# Factorisation of the diatomic partition function and the RRHO standard entropy

## Statement

A gas consists of $N$ identical diatomic molecules of mass $m$ in a cube of volume $V=L^3$ at temperature $T$. The molecular partition function is $q=\sum_i e^{-\varepsilon_i/kT}$, summed over the states of one molecule, and $Q$ is the canonical partition function of the whole gas. Here $k$ is the Boltzmann constant, $h=2\pi\hbar$ the Planck constant, $c$ the speed of light and $R=N_Ak$ the gas constant. Five premises define the rigid-rotor harmonic-oscillator (RRHO) gas.

1. **Independent molecules.** The molecules do not interact.
2. **Additive energies.** The energy of a molecule is the sum of a translational energy, a vibrational energy $k\theta_v v$ with $v=0,1,\dots$, and a rotational energy $k\theta_r J(J+1)$ with $J=0,1,\dots$ and degeneracy $2J+1$. For wavenumber $\tilde\nu$, reduced mass $\mu$ and bond length $r$, the characteristic temperatures are $\theta_v=hc\tilde\nu/k$ and $\theta_r=\hbar^2/(2\mu r^2k)$. Internal energies are measured from $v=J=0$.
3. **Electronic and spin states.** There is one electronic level, of type $\Sigma$, with spin degeneracy $g_{\rm el}$. Nuclear spins $I_1$ and $I_2$ give $g_{\rm ns}=(2I_1+1)(2I_2+1)$ states of equal energy. If the nuclei are identical, their exchange leaves the electronic wavefunction unchanged.
4. **Closely spaced translational and rotational levels.** The thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$ satisfies $\Lambda\ll L$, and $t=\theta_r/T\ll1$. No condition is placed on $u=\theta_v/T$.
5. **A dilute, macroscopic gas.** $N/q\ll1$ and $N\gg1$.

To leading order in $\Lambda/L$, $t$, $N/q$ and $1/N$,

$$q=q_{\rm tr}\,q_{\rm el}\,q_{\rm vib}\,q_{\rm rot}\,q_{\rm ns},\qquad Q=\frac{q^N}{N!},\tag{1}$$

where the second relation is understood as a statement about $\ln Q$ per molecule. The factors are

$$q_{\rm tr}=\frac{V}{\Lambda^3},\quad q_{\rm el}=g_{\rm el},\quad q_{\rm vib}=\frac1{1-e^{-u}},\quad q_{\rm rot}=\frac{T}{\sigma\theta_r},\quad q_{\rm ns}=g_{\rm ns}.\tag{2}$$

The symmetry number is $\sigma=1$ for unlike nuclei and $\sigma=2$ for identical nuclei. The molar entropy at pressure $p$ is

$$\begin{aligned}\frac{S_m}{R}={}&\ln\!\left[\left(\frac{2\pi mkT}{h^2}\right)^{3/2}\frac{kT}{p}\,e^{5/2}\right]+\ln\frac{eT}{\sigma\theta_r}\\&+\frac{u}{e^u-1}-\ln(1-e^{-u})+\ln g_{\rm el}.\end{aligned}\tag{3}$$

By convention the nuclear-spin term $\ln g_{\rm ns}$ is left out of (3). The standard entropy $S_m^\circ$ is the value at $p^\circ=1$ bar.

For a partition function, or any factor of one, define the dimensionless entropy

$$s[q]=\frac{\partial(T\ln q)}{\partial T}=\ln q+\frac{\langle\varepsilon\rangle}{kT}=-\sum_iP_i\ln P_i,\tag{4}$$

where the derivative is taken at fixed volume and $P_i=e^{-\varepsilon_i/kT}/q$. The first form shows that $s[q_aq_b]=s[q_a]+s[q_b]$. The last shows that $s$ does not depend on the zero of energy, so that leaving out the zero-point energy changes no entropy.

## Parameters of the example

The numbers refer to a model gas with the mass of N₂, at $T$ = 298.15 K and $p^\circ$ = 100000 Pa. Each of its two atoms has mass 14.003 amu. The other parameters are assumed: a bond length of 1.1 Å, a wavenumber of 2400 cm⁻¹, $g_{\rm el}$ = 1 and a nuclear spin $I$ = 1. All numerical results therefore belong to this model. Its characteristic temperatures are $\theta_r$ = 2.863 K and $\theta_v$ = 3453 K, which give $t$ = 0.00960 and $u$ = 11.58.

## The smallest model

Statement (1) has three ingredients: a product of sums, the divisor $N!$ and the divisor $\sigma$. A molecule with four levels, placed on a few sites, shows each of them in closed form.

### Two vibrational and two rotational levels

Keep $v=0,1$ and $J=0,1$. For the present, treat the nuclei as distinguishable and leave out all spins. To test the role of additivity, shift the level $v=J=1$ by an energy $\delta$, and write

$$w=\frac{2\theta_r}{T},\qquad d=\frac{\delta}{kT},\qquad x=e^{-u},\qquad y=3e^{-w}.$$

The four levels contain eight states.

| $v$ | $J$ | Energy | Degeneracy | Boltzmann weight of the level |
|---|---|---|---|---|
| 0 | 0 | $0$ | 1 | $1$ |
| 0 | 1 | $2k\theta_r$ | 3 | $y$ |
| 1 | 0 | $k\theta_v$ | 1 | $x$ |
| 1 | 1 | $k\theta_v+2k\theta_r+\delta$ | 3 | $xye^{-d}$ |

The sum of the weights is

$$q_4=1+x+y+xye^{-d}=(1+x)(1+y)+xy\,(e^{-d}-1).\tag{5}$$

**The weights factorise if and only if $\delta=0$.** To prove this, arrange them in a matrix with rows labelled by $v$ and columns by $J$:

$$W=\begin{pmatrix}1&y\\x&xye^{-d}\end{pmatrix},\qquad\det W=xy\,(e^{-d}-1).$$

Every entry is a row factor times a column factor if and only if $W$ has rank one. For a nonzero $2\times2$ matrix this means $\det W=0$, and hence $\delta=0$. The determinant is also the remainder in (5). A matrix with a single row or column is a product whatever the energies may be, so two levels for each of two motions is the smallest system in which additivity imposes a condition.

By (4), the entropy of the four-level molecule is

$$s_4=\ln q_4+\frac{ux+wy+(u+w+d)\,xye^{-d}}{q_4}.\tag{6}$$

At $\delta=0$ the numerator equals $ux(1+y)+wy(1+x)$ and the denominator equals $(1+x)(1+y)$. The entropy then separates:

$$s_4=s_v+s_r,\qquad s_v=\ln(1+x)+uP_v,\qquad s_r=\ln(1+y)+wP_r.\tag{7}$$

Here $P_v=x/(1+x)$ and $P_r=y/(1+y)$ are the probabilities of $v=1$ and of $J=1$. Differentiating (6) with respect to $d$ at $d=0$ gives the first effect of a shift:

$$s_4-s_v-s_r=-d\,P_vP_r\,[\,u(1-P_v)+w(1-P_r)\,]+O(d^2).\tag{8}$$

The parameters of the example give $x$ = 9.34 × 10⁻⁶ and $y$ = 2.9429. The table compares the additive case with an assumed shift $\delta/k$ = 10 K.

| Quantity | Separated form | Direct sum, $\delta=0$ | Direct sum, shifted level |
|---|---|---|---|
| Partition function | 3.94297227 | 3.94297227 | 3.94297136 |
| Entropy $s$ | 1.38637702 | 1.38637702 | 1.38637436 |

The shift changes the partition function by $\det W$ = −9.06 × 10⁻⁷ and the entropy by −2.67 × 10⁻⁶. The linear term of (8) gives −2.71 × 10⁻⁶ for the latter.

### Two molecules on a few sites

Set $\delta=0$ and represent translation by $M$ sites of zero energy, so that $q=Mq_4$. A state of two identical molecules is an unordered pair of one-molecule states. The two members of a pair may coincide for bosons ($\eta=+1$) but not for fermions ($\eta=-1$).

With $b_i=e^{-\varepsilon_i/kT}$, the pairs of different states contribute $\sum_{i<j}b_ib_j=\tfrac12\left(q^2-\sum_ib_i^2\right)$. The coinciding pairs contribute $\sum_ib_i^2=q(T/2)$, the partition function at half the temperature. Therefore

$$Q_2=\frac{q(T)^2+\eta\,q(T/2)}{2}=\frac{q^2}{2!}\left(1+\eta\,\frac{\gamma}{M}\right),\qquad\gamma=\frac{(1+x^2)(1+y^2/3)}{(1+x)^2(1+y)^2}.\tag{9}$$

Division by $2!$ counts the pairs of different states correctly, and the term in $\gamma$ corrects the count of the coinciding pairs. In the example $\gamma$ = 0.250, so that on 2 sites $Q_2$ differs from $q^2/2!$ by the fraction 0.125. This fraction falls as $1/M$, and $Q_2/(q^2/2!)$ tends to 1 as the number of sites grows.

### Identical nuclei

Now let both nuclei be identical, with spin $I$. Of the $(2I+1)^2$ spin states, $(I+1)(2I+1)$ are symmetric under exchange and $I(2I+1)$ are antisymmetric. Exchange multiplies the rotational wavefunction by $(-1)^J$ and leaves the vibrational and electronic wavefunctions unchanged. By the symmetrisation postulate it must multiply the total state by $(-1)^{2I}$. The numbers of spin states allowed with even and with odd $J$ are thus

$$g_e=\tfrac12\left[g_{\rm ns}+(-1)^{2I}(2I+1)\right],\qquad g_o=\tfrac12\left[g_{\rm ns}-(-1)^{2I}(2I+1)\right].\tag{10}$$

Form a weight matrix with rows $J=0,1$ and one column for each symmetry class of spin states. It is diagonal, with entries $g_e$ and $g_oy$, and its determinant is nonzero for $I>0$. Rotation and nuclear spin then fail to factorise even though their energies are additive, because some combinations of their labels are not states of the molecule.

Vibration still separates, and the internal partition function is $(1+x)\,q_{\rm rn}$, with the joint factor for rotation and nuclear spin

$$q_{\rm rn}=g_e+g_oy=g_{\rm ns}\,\frac{1+y}{2}\left[1+\frac{(-1)^{2I}}{2I+1}\,\frac{1-y}{1+y}\right].\tag{11}$$

The expression in front of the bracket is the spin degeneracy times the unrestricted rotational sum, divided by $\sigma=2$. The bracket equals 1 when the even and odd rotational levels carry equal total weight, which here means $y=1$. In the example $g_e$ = 6 and $g_o$ = 3, and the bracket is 0.836.

## Proof of the general statement

### Product of sums

Suppose that the states are all the combinations $(a,b)$ of two labels and that $\varepsilon_{ab}=\varepsilon_a+\varepsilon_b$. The distributive law gives

$$\sum_{a,b}e^{-(\varepsilon_a+\varepsilon_b)/kT}=\sum_ae^{-\varepsilon_a/kT}\sum_be^{-\varepsilon_b/kT},$$

which is (5) at $\delta=0$ with any number of rows and columns. Repeated use of this identity under premises 2 and 3 gives $q=q_{\rm tr}\,q_{\rm el}\,q_{\rm vib}\,q_{\rm rn}$, with $q_{\rm el}=g_{\rm el}$. Rotation and nuclear spin are kept together at this stage because (10) links them.

### The divisor N!

For independent bosons or fermions at fugacity $z<1$, the grand partition function $\Xi=\sum_NQ_Nz^N$ satisfies

$$\ln\Xi=-\eta\sum_i\ln\left(1-\eta z e^{-\varepsilon_i/kT}\right)=z\,q(T)+\frac{\eta z^2}{2}\,q(T/2)+\cdots.\tag{12}$$

No energy is negative, so $q(T/n)\le q(T)$, and the magnitude of the $n$th term is at most $z^{n-1}/n$ times that of the first. To leading order $N=z\,\partial\ln\Xi/\partial z=zq$, and premise 5 therefore makes $z=N/q$ small. Keeping the first term gives $\Xi=e^{zq}$, in which the coefficient of $z^N$ is $q^N/N!$.

### Translation

Along one edge of the cube the energies are $h^2n^2/(8mL^2)$ with $n=1,2,\dots$, so the Boltzmann factors are $\exp(-\pi\Lambda^2n^2/4L^2)$. They decrease with $n$, so their sum lies between the integral

$$\int_0^\infty e^{-\pi\Lambda^2n^2/4L^2}\,dn=\frac L\Lambda$$

and that integral minus 1. For $\Lambda\ll L$ the three directions give $q_{\rm tr}=V/\Lambda^3$. This is proportional to $T^{3/2}$, and (4) yields

$$s_{\rm tr}=\ln\frac{V}{\Lambda^3}+\frac32.\tag{13}$$

### Vibration

The geometric series $\sum_ve^{-uv}$ equals $1/(1-e^{-u})$ for every $u>0$. Since $T\,\partial u/\partial T=-u$, equation (4) gives

$$s_{\rm vib}(u)=\frac{u}{e^u-1}-\ln(1-e^{-u}).\tag{14}$$

### Rotation and the symmetry number

Let $f(J)=(2J+1)e^{-tJ(J+1)}$. The substitution $\xi=J(J+1)$ gives $\int_0^\infty f\,dJ=1/t$. At the origin, $f(0)=1$, $f'(0)=2-t$ and $f'''(0)=-12t+12t^2-t^3$, and the higher odd derivatives are $O(t^2)$. The Euler–Maclaurin formula with step $\ell$ gives the asymptotic expansion for small $t$,

$$\begin{aligned}\sum_{n=0}^\infty f(n\ell)&=\frac1{\ell t}+\frac{f(0)}2-\frac{\ell f'(0)}{12}+\frac{\ell^3f'''(0)}{720}-\cdots\\&=\frac1{\ell t}+\left(\frac12-\frac\ell6\right)+\left(\frac\ell{12}-\frac{\ell^3}{60}\right)t+O(t^2).\end{aligned}$$

The step $\ell=1$ gives the sum over all $J$, namely $1/t+1/3+t/15+O(t^2)$. The step $\ell=2$ gives the sum $Z_e$ over even $J$, and the difference of the two is the sum $Z_o$ over odd $J$. These have the same expansion:

$$Z_{e,o}=\frac1{2t}+\frac16+\frac t{30}+O(t^2).\tag{15}$$

For identical nuclei $q_{\rm rn}=g_eZ_e+g_oZ_o$, and $g_e+g_o=g_{\rm ns}$ by (10). For unlike nuclei every spin state goes with every $J$, so $q_{\rm rn}=g_{\rm ns}(Z_e+Z_o)$. Both cases are contained in

$$q_{\rm rn}=g_{\rm ns}\,\frac{T}{\sigma\theta_r}\left[1+\frac t3+\frac{t^2}{15}+O(t^3)\right].\tag{16}$$

The leading term is $q_{\rm ns}q_{\rm rot}$, which completes the proof of (1) and (2).

The Euler–Maclaurin formula applied to $\partial f/\partial t$ gives the termwise derivative of the expansion, so (4) may be applied term by term. The logarithm of the bracket in (16) is $t/3+t^2/90+O(t^3)$, and a term $t^n$ in $\ln q$ contributes $(1-n)t^n$ to $s$. The linear term therefore drops out of the entropy:

$$s[q_{\rm rn}]=\ln g_{\rm ns}+\ln\frac{eT}{\sigma\theta_r}-\frac{t^2}{90}+O(t^3).\tag{17}$$

### The entropy of the gas

With Stirling's formula in the form $\ln N!=N\ln N-N+O(\ln N)$, the Helmholtz energy for large $N$ is

$$A=-kT\ln Q=-NkT\left(\ln\frac qN+1\right).$$

The volume enters through $q_{\rm tr}$, so $p=-\partial A/\partial V=NkT/V$. The entropy $S=-\partial A/\partial T$ is

$$\frac{S}{Nk}=s[q]-\ln N+1=\left(\ln\frac{V}{N\Lambda^3}+\frac52\right)+s[q_{\rm rn}]+s_{\rm vib}+\ln g_{\rm el},$$

where (13) has been combined with the terms from $N!$. Put $V/N=kT/p$, insert (14) and the leading terms of (17), and take $N=N_A$. The result is (3) plus $\ln g_{\rm ns}$.

The term $\ln g_{\rm ns}$ is a sum of one contribution $\ln(2I+1)$ from each nucleus. A balanced chemical reaction has the same nuclei on both sides. Omitting the term therefore leaves unchanged the entropy of any reaction among gases that obey (3).

## Standard entropy of the model gas

At the stated temperature and pressure, $\Lambda$ = 0.191 Å and $q_{\rm tr}/N=kT/(p^\circ\Lambda^3)$ = 5.90 × 10⁶. With $\sigma$ = 2, the rotational factor is $q_{\rm rot}$ = 52.07. For one mole, the small quantities of premises 4 and 5 are $\Lambda/L$ = 6.55 × 10⁻¹¹, $t$ = 0.00960 and $N/q$ = 3.62 × 10⁻¹⁰. Equation (3) gives the following contributions.

| Contribution | $S_m^\circ/R$ | $S_m^\circ$ in J mol⁻¹ K⁻¹ |
|---|---|---|
| Translation, including $N!$ | 18.0909 | 150.42 |
| Rotation | 4.9526 | 41.18 |
| Vibration | 1.17 × 10⁻⁴ | 9.77 × 10⁻⁴ |
| Electronic | 0 | 0 |
| **Total** | 23.0436 | **191.60** |

The rotational entry includes the reduction by $R\ln2$ = 5.76 J mol⁻¹ K⁻¹ due to the symmetry number. The omitted nuclear-spin term is $R\ln g_{\rm ns}$ = 18.27 J mol⁻¹ K⁻¹.

## The smallest model compared with the general statement

**Vibration.** The identity $1/(1-x)=(1+x)/(1-x^2)$ writes the full oscillator as the two-level factor times the factor of an oscillator with twice the frequency. It follows that $s_{\rm vib}(u)=s_v+s_{\rm vib}(2u)$. The two-level model misses the fraction $x^2$ = 8.72 × 10⁻¹¹ of $q_{\rm vib}$. It gives $s_v$ = 1.17 × 10⁻⁴ and misses an entropy of 2.11 × 10⁻⁹.

**Exchange of molecules.** In (12) the ratio of the second term to the first is $\eta z\,q(T/2)/2q$. With $z=N/q$ and $N=2$ this equals $\eta\gamma/M$, the correction in (9). Its magnitude is 0.125 for two molecules on 2 sites, and at most $z/2$ = 1.81 × 10⁻¹⁰ for the gas at standard pressure.

**Rotation and exchange of nuclei.** The general form of the bracket in (11) has $(Z_e-Z_o)/(Z_e+Z_o)$ in place of $(1-y)/(1+y)$. By (15) this ratio is $O(t^3)$, so the bracket tends to 1 for the full rotor at small $t$. The table shows the passage from the smallest model to the general result. It lists direct sums with the weights (10), cut off at $J_{\max}$.

| $J_{\max}$ | $q_{\rm rn}/g_{\rm ns}$ | $s[q_{\rm rn}]-\ln g_{\rm ns}$ |
|---|---|---|
| 1 (smallest model) | 1.648 | 0.510781 |
| 5 | 14.574 | 2.829013 |
| 10 | 36.499 | 4.075701 |
| 20 | 51.536 | 4.880309 |
| 80 | 52.237 | 4.952597 |
| RRHO, from (2) and (3) | 52.070 | 4.952598 |

Vibration factors out at every cutoff, since the cutoff on $J$ does not involve $v$. At $J_{\max}=80$ the sum exceeds $T/\sigma\theta_r$ by the fraction 0.00321, to be compared with $t/3$ = 0.00320 from (16). Its entropy differs from the RRHO value by −1.03 × 10⁻⁶, to be compared with $-t^2/90$ = −1.02 × 10⁻⁶ from (17). Replacing the rotational level sum by its leading term thus raises the standard entropy of the model gas by 8.6 × 10⁻⁶ J mol⁻¹ K⁻¹, out of a total of 191.60 J mol⁻¹ K⁻¹.

At which temperatures does the smallest model suffice, and where does the RRHO form take over? The figure shows $s[q_{\rm rn}]-\ln g_{\rm ns}$ against $T$ for the cutoffs of the table, together with the RRHO value $\ln(eT/\sigma\theta_r)$, at fixed $\theta_r$ = 2.863 K, $I$ = 1 and $\sigma$ = 2. Well below $\theta_r$ all the sums agree with the smallest model, $J_{\max}=1$, while above a few times $\theta_r$ the longer sums follow the RRHO line, each until the levels beyond its cutoff would become populated and its entropy levels off.

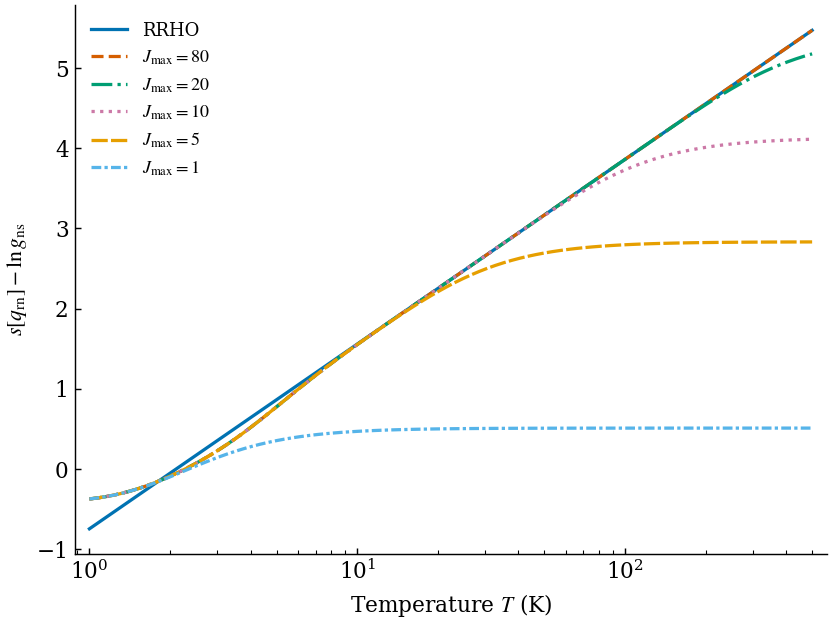

